# Two-beam condition for a grating image

A lens images a grating by recombining its diffraction orders. One order alone gives uniform light, whereas two orders whose directions differ in sine by $\Delta$ interfere in fringes of period $\lambda/\Delta$. Lines therefore appear only if at least two orders pass the aperture. The example is an idealized thin mask with equal lines and spaces, imaged at wavelength $\lambda = 13.5$ nm. Pitches $p$ and sines refer to the wafer side.

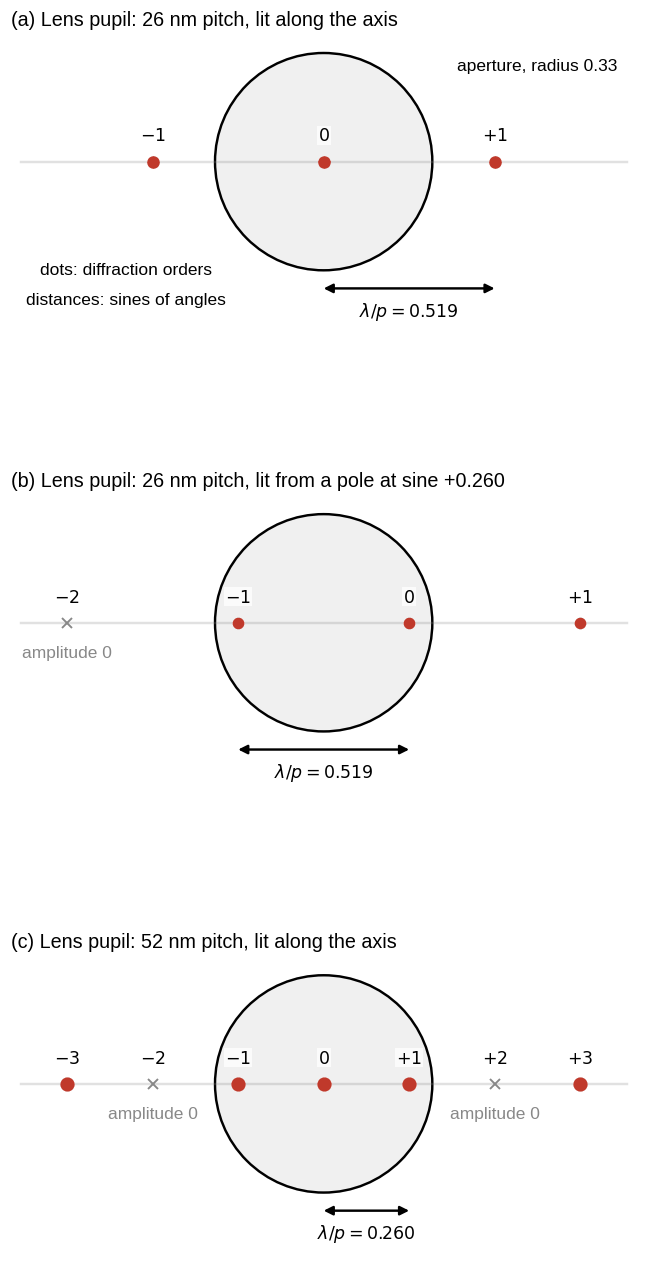

## Why the lines vanish and return

Neighbouring orders are $\lambda/p$ apart. In (a) this spacing, shown by the arrow, exceeds the aperture radius. The single dot left inside the circle, order 0, gives no fringes, and the 26 nm pattern is lost, however bright the source.

Tilting the illumination moves the whole row of orders sideways without changing its spacing. In (b) the row is placed so that the pair inside the circle straddles the centre. The spacing now has to fit within the diameter instead of the radius, so the smallest printable pitch falls from $13.5/0.33 \approx 41$ nm to $13.5/0.66 \approx 20.5$ nm.

## A harmonic that the mask does not send

The crosses in (c) mark orders of zero amplitude. Across one clear space, half a pitch wide, the phase of the second-order contribution runs through a full cycle, and the sum cancels. The image nevertheless contains a second harmonic. Compare the distance between the outermost dots inside the circle with the arrow in (b): this pair produces fringes of the same period as the pattern there, half the pitch of the mask in (c).

The harmonic arises because intensity is the square of the summed field. With amplitudes $a_0$ for order 0 and $a_1$ for each first order,

$$|a_0+2a_1\cos kx|^2=a_0^2+2a_1^2+4a_0a_1\cos kx+2a_1^2\cos 2kx,$$

where $x$ runs across the lines and $k=2\pi/p$. In (b) only one pair can interfere, so the image is a pure sinusoid.